CAPILLARY BRIDGE FORCE BETWEEN A SPHERE AND A FLAT

1. STATEMENT

A liquid bridge condensed from vapour joins a sphere of radius R to a flat. The smallest gap between the solids is D. The liquid has surface tension γ and molar volume V_m, and it meets the sphere at contact angle θ₁ and the flat at contact angle θ₂. The vapour has pressure p below the saturation pressure p_sat at temperature T. With the gas constant R_g, define the Kelvin length

r_K = γ V_m / [R_g T ln(p_sat/p)].

For r_K small against R, and for D < r_K (cos θ₁ + cos θ₂), the attractive force at fixed vapour pressure is, to leading order in r_K/R,

F = 2πRγ [cos θ₁ + cos θ₂ − D/r_K].   (A)

At contact, D = 0, this becomes

F = 2πRγ (cos θ₁ + cos θ₂),   (B)

which does not contain the vapour pressure. For equal angles θ₁ = θ₂ = θ,

F = 4πRγ cos θ [1 − D/(2 r_K cos θ)].   (C)

The next term of the expansion is also derived below. With g = cos θ₁ + cos θ₂ − D/r_K and

J = (π − θ₁ − θ₂)/2 + (sin 2θ₁ + sin 2θ₂)/4,

it reads

F = 2πRγ [g − J √(r_K/(2Rg)) + O(r_K/R)].   (D)

The vapour pressure therefore enters the contact force first through a term smaller than (B) by a factor of order √(r_K/R).

2. PREMISES AND CONVENTIONS

(a) The sphere and the flat are rigid and smooth. The arrangement is symmetric about the vertical axis through the point of smallest gap, and gravity is left out.

(b) The contact angles are measured through the liquid, and 0 ≤ θ₁, θ₂ < π/2. The surface tension does not depend on curvature.

(c) The vapour is an ideal gas. The liquid is incompressible, also under tension. Liquid and vapour are in equilibrium at every gap, with T and p held fixed.

(d) The ratio p_sat V_m/(R_g T) is small against 1, and terms of this relative order are dropped.

(e) The limit taken is ε = r_K/R → 0 at fixed d = D/r_K, with d < cos θ₁ + cos θ₂. The solution considered is the wide bridge, whose contact radius divided by r_K grows without bound in this limit.

(f) F is positive for attraction and contains the capillary force alone. Direct forces between the solids are left out. The value at contact is the limit D → 0.

Heights z are measured upward from the flat, and ρ is the distance from the axis.

3. PROOF

Step 1. The pressure in the liquid.

Let p_l be the pressure in the liquid. At saturation, liquid and vapour at the common pressure p_sat have the same chemical potential μ_sat. For the incompressible liquid, ∂μ/∂p = V_m, so

μ_liquid = μ_sat + V_m (p_l − p_sat).

For the ideal vapour, ∂μ/∂p = R_g T/p, and integration from p_sat to p gives

μ_vapour = μ_sat − R_g T ln(p_sat/p).

Equilibrium makes the two equal, hence

p_sat − p_l = (R_g T/V_m) ln(p_sat/p).

The pressure deficit of the liquid against the vapour is Δp = p − p_l, that is

Δp = (R_g T/V_m) ln(p_sat/p) − (p_sat − p).

Because ln(1/s) ≥ 1 − s for 0 < s < 1, applied to s = p/p_sat, the second term is at most the fraction p_sat V_m/(R_g T) of the first. Premise (d) drops it. With the definition of r_K,

Δp = γ/r_K.   (1)

Step 2. The shape equation.

Follow the meniscus profile from the flat up to the sphere, with arc length s. Let φ be the angle of its tangent against the outward horizontal, so that

dρ/ds = cos φ,  dz/ds = sin φ.

At the flat the profile starts inward and upward, with φ = π − θ₂. Let β be the angle, seen from the centre of the sphere, between the downward axis and the contact circle on the sphere. The surface of the sphere has slope angle β there. The profile therefore arrives with φ = θ₁ + β.

The meniscus has two principal curvatures. The curvature of the profile is −dφ/ds; its hollow side faces the vapour, and it lowers the liquid pressure. The curvature around the axis is sin φ/ρ, and it raises the liquid pressure. The Young–Laplace law gives

Δp = γ [−dφ/ds − sin φ/ρ],

and with (1)

−dφ/ds = 1/r_K + sin φ/ρ.   (2)

The right side is positive for 0 < φ < π. Hence φ decreases steadily along the profile and can serve as its parameter.

Step 3. The force as a constant of the profile.

Take D > 0 and cut the bridge by a horizontal plane just above the flat. Let ρ₂ be the contact radius there. The part above the cut consists of the sphere and nearly all the liquid. Over the disc of area πρ₂² it is supported by the pressure p − Δp, where the vapour would supply p. This leaves a net downward force πρ₂²Δp. The cut liquid surface pulls with tension γ along its perimeter 2πρ₂, and the vertical component of this pull is 2πρ₂γ sin θ₂. The horizontal components cancel by symmetry. Therefore

F = πρ₂²Δp + 2πρ₂γ sin θ₂.   (3)

Now consider the quantity ρ²/r_K + 2ρ sin φ at any point of the profile. Its derivative along the arc is

2ρ cos φ/r_K + 2 cos φ sin φ + 2ρ cos φ dφ/ds
= 2ρ cos φ [1/r_K + sin φ/ρ + dφ/ds],

which vanishes by (2). At the flat, sin φ = sin θ₂, and the quantity equals F/(πγ) by (3) and (1). It has this value everywhere on the profile. In the scaled variables

u = ρ/r_K,  f = F/(πγ r_K),

this reads

u² + 2u sin φ = f.   (4)

The positive root is

u = √(f + sin²φ) − sin φ.   (5)

Step 4. The height of the bridge.

Let H be the height of the contact circle on the sphere above the flat. From dz = sin φ ds and (2),

H/r_K = ∫ sin φ/(1 + sin φ/u) dφ,

with φ running from θ₁ + β to π − θ₂. By (5), u + sin φ = √(f + sin²φ), so the integrand equals sin φ · u/(u + sin φ), or

sin φ − sin²φ/√(f + sin²φ).

The first part integrates to cos(θ₁ + β) + cos θ₂. Hence

H/r_K = cos(θ₁ + β) + cos θ₂ − Q,   (6)

Q = ∫ sin²φ/√(f + sin²φ) dφ, between the same limits.

Since the integral of sin²φ over the whole interval from 0 to π is π/2,

0 ≤ Q ≤ π/(2√f).   (7)

Step 5. The two conditions at the sphere.

The contact circle lies on the sphere. Its radius is R sin β and its height is D + R(1 − cos β). In units of r_K, with ε = r_K/R, equations (4) and (6) become

f = (sin β/ε)² + 2 (sin β/ε) sin(θ₁ + β),   (8)

cos(θ₁ + β) + cos θ₂ − Q = d + (1 − cos β)/ε.   (9)

These are two equations for the unknowns f and β, and among their solutions premise (e) selects the wide bridge. No expansion in ε has been made up to this point.

Step 6. The leading order.

The left side of (9) is at most 2, because the integrand in Step 4 lies between 0 and sin φ. Thus 1 − cos β ≤ 2ε, and β → 0 as ε → 0. For the wide bridge of premise (e), sin β/ε → ∞. Equation (8) then gives f → ∞, and (7) gives Q → 0. Equation (9) reduces to

(1 − cos β)/ε → cos θ₁ + cos θ₂ − d = g.   (10)

Because sin²β = (1 − cos β)(1 + cos β) and cos β → 1, it follows that sin²β/ε → 2g. The contact radius on the sphere, ρ₁ = R sin β, therefore obeys

ρ₁² ≈ 2R r_K g = 2R [r_K (cos θ₁ + cos θ₂) − D].   (11)

Multiply (8) by ε:

εf = sin²β/ε + 2 sin β sin(θ₁ + β).

The first term tends to 2g and the second to 0. Since F = πγ r_K f = πγR · εf,

F/(πγR) → 2g,

which is (A). Setting D = 0 gives (B), and setting θ₁ = θ₂ = θ gives (C).

A wide bridge exists for every small enough ε. To see this, put β = √(2εt) with t in a fixed interval around g that excludes 0, and take f from (8). The left side of (9) minus its right side then tends uniformly to g − t. This changes sign at t = g, so by the intermediate value theorem (9) has a solution with t near g. For it, sin β/ε grows as 1/√ε, as premise (e) demands.

Step 7. The next order.

By Step 6, both β and 1/√f are of order √ε. Expand the terms of (9) up to this order:

cos(θ₁ + β) = cos θ₁ − β sin θ₁ + O(ε),

Q = J/√f + O(ε).

Here J is the integral of sin²φ from θ₁ to π − θ₂. Writing sin²φ = (1 − cos 2φ)/2 gives the closed form stated in Section 1. Moving the lower limit from θ₁ + β to θ₁ changes Q by at most β/√f, which is of order ε. Equation (9) becomes

(1 − cos β)/ε = g − β sin θ₁ − J/√f + O(ε).

From sin²β = 2(1 − cos β) − (1 − cos β)², where the square is of order ε²,

sin²β/ε = 2g − 2β sin θ₁ − 2J/√f + O(ε).

The second term in εf is 2 sin β sin(θ₁ + β) = 2β sin θ₁ + O(ε). In the sum the two terms with β sin θ₁ cancel:

εf = 2g − 2J/√f + O(ε).

In the small term, f may be replaced by its leading value 2g/ε. This yields

εf = 2g − 2J √(ε/(2g)) + O(ε),

and multiplication by πγR gives (D). For the angles of premise (b), J is positive. For small enough ε the force therefore lies below its leading value.

4. SECOND ROUTE: ENERGY

The leading result also follows from the grand potential Ω, whose change at fixed T and chemical potential is the reversible work done on the system. Consider first two parallel walls at separation h, and replace the vapour between them by liquid. Per unit area this costs Δp h = γh/r_K for the volume. It also changes the energies of both walls. By Young's law each wall with contact angle θ contributes −γ cos θ. The total per unit area is

w(h) = γ [h/r_K − cos θ₁ − cos θ₂].   (12)

It vanishes at H₀ = r_K (cos θ₁ + cos θ₂), is negative below and positive above. The lowest Ω is reached when liquid fills every place with h < H₀.

Near the axis the local gap under the sphere is h = D + ρ²/(2R), so a ring has area 2πρ dρ = 2πR dh. Summing (12) over the rings, without the edge of the bridge and without the slope of the sphere, gives

Ω(D) = 2πR ∫ w(h) dh from D to H₀ = −πRγ (H₀ − D)²/r_K.

The attractive force is F = dΩ/dD, hence

F = 2πRγ (H₀ − D)/r_K,

which is (A) again. The difference Ω(H₀) − Ω(0) is the work of separation from contact in this leading description:

W = πRγ r_K (cos θ₁ + cos θ₂)².   (13)

5. CONSEQUENCES

At contact the vapour pressure cancels because two factors compensate. By (1) the pressure deficit is proportional to 1/r_K. By (11) with D = 0 the wetted area πρ₁² is proportional to r_K. Their product is (B).

At a finite gap this cancellation is lost. Equation (A) is a straight line in D with slope

dF/dD = −2πRγ/r_K = −2πR (R_g T/V_m) ln(p_sat/p).   (14)

The slope contains the vapour pressure but not the surface tension. The contact value contains the surface tension but not the vapour pressure.

The line reaches zero at D = H₀. As p rises towards p_sat, r_K grows, and with it the reach H₀ and the work W. The contact force (B) stays the same as long as r_K remains small against R.

6. ILLUSTRATION: SILICON TIP ON OXIDISED SILICON IN ETHANOL VAPOUR

A silicon tip with a rounded end of radius R = 1000 nm faces an oxidised silicon flat. The temperature is 300 K and the relative vapour pressure is p/p_sat = 0.8. The tip is treated as the rigid sphere of Section 2. The ethanol is represented by a model liquid with assumed surface tension γ = 0.022 N/m, assumed molar volume V_m = 60 cm³/mol and assumed saturation pressure p_sat = 8 kPa. Both solids are given the same assumed contact angle θ = 0.2 rad. The results below belong to this model.

Premise (d) is met: p_sat V_m/(R_g T) = 1.9 × 10⁻⁴.

The Kelvin length is r_K = 2.37 nm, which gives ε = r_K/R = 0.00237. The pressure deficit is γ/r_K = 9.28 MPa.

At contact, (C) gives

F = 4πRγ cos θ = 271 nN.

The contact radius from (11) is 96.4 nm. The second term of (D) lowers the force by 2.0 percent, to 266 nN.

At a gap D = 2 nm, the bracket in (C) is 0.570, and the force is

F = 154 nN.

With its second term, (D) gives 147 nN. The leading force vanishes at H₀ = 2 r_K cos θ = 4.65 nm, and the work of separation (13) is 6.30 × 10⁻¹⁶ J.

The gap D is varied in the plot of the leading force (C) for several relative vapour pressures, with R = 1000 nm, T = 300 K, γ = 0.022 N/m, V_m = 60 cm³/mol and θ = 0.2 rad held fixed. All lines start from the same contact force, but at higher vapour pressure the force falls less steeply and reaches zero at a larger gap. Beyond H₀, where (C) no longer applies, the force is drawn as zero.

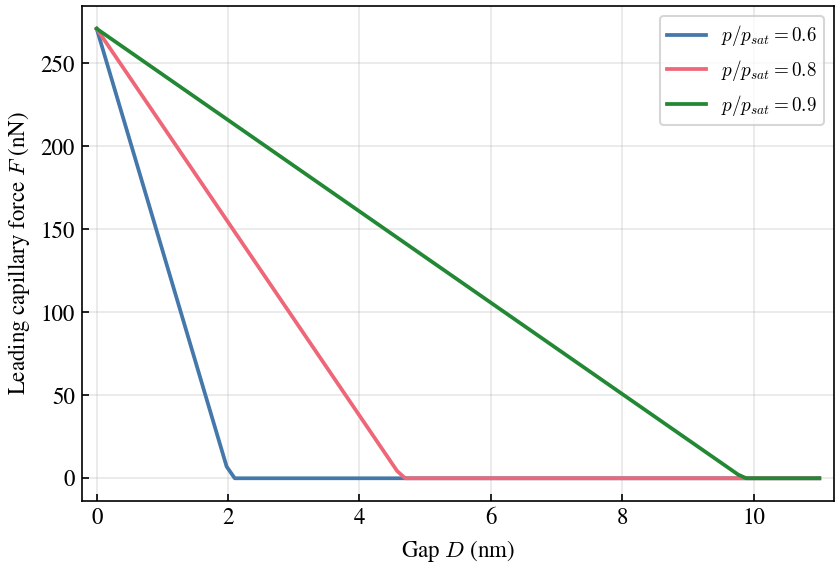

Equations (8) and (9) allow a check without expansion in ε. Choose β = 0.0728 rad. Then (8) gives f, hence F = 157 nN, and numerical integration of Q in (9) gives the gap belonging to it, D = 1.84 nm. At this same gap the two-term formula (D) gives F = 157 nN.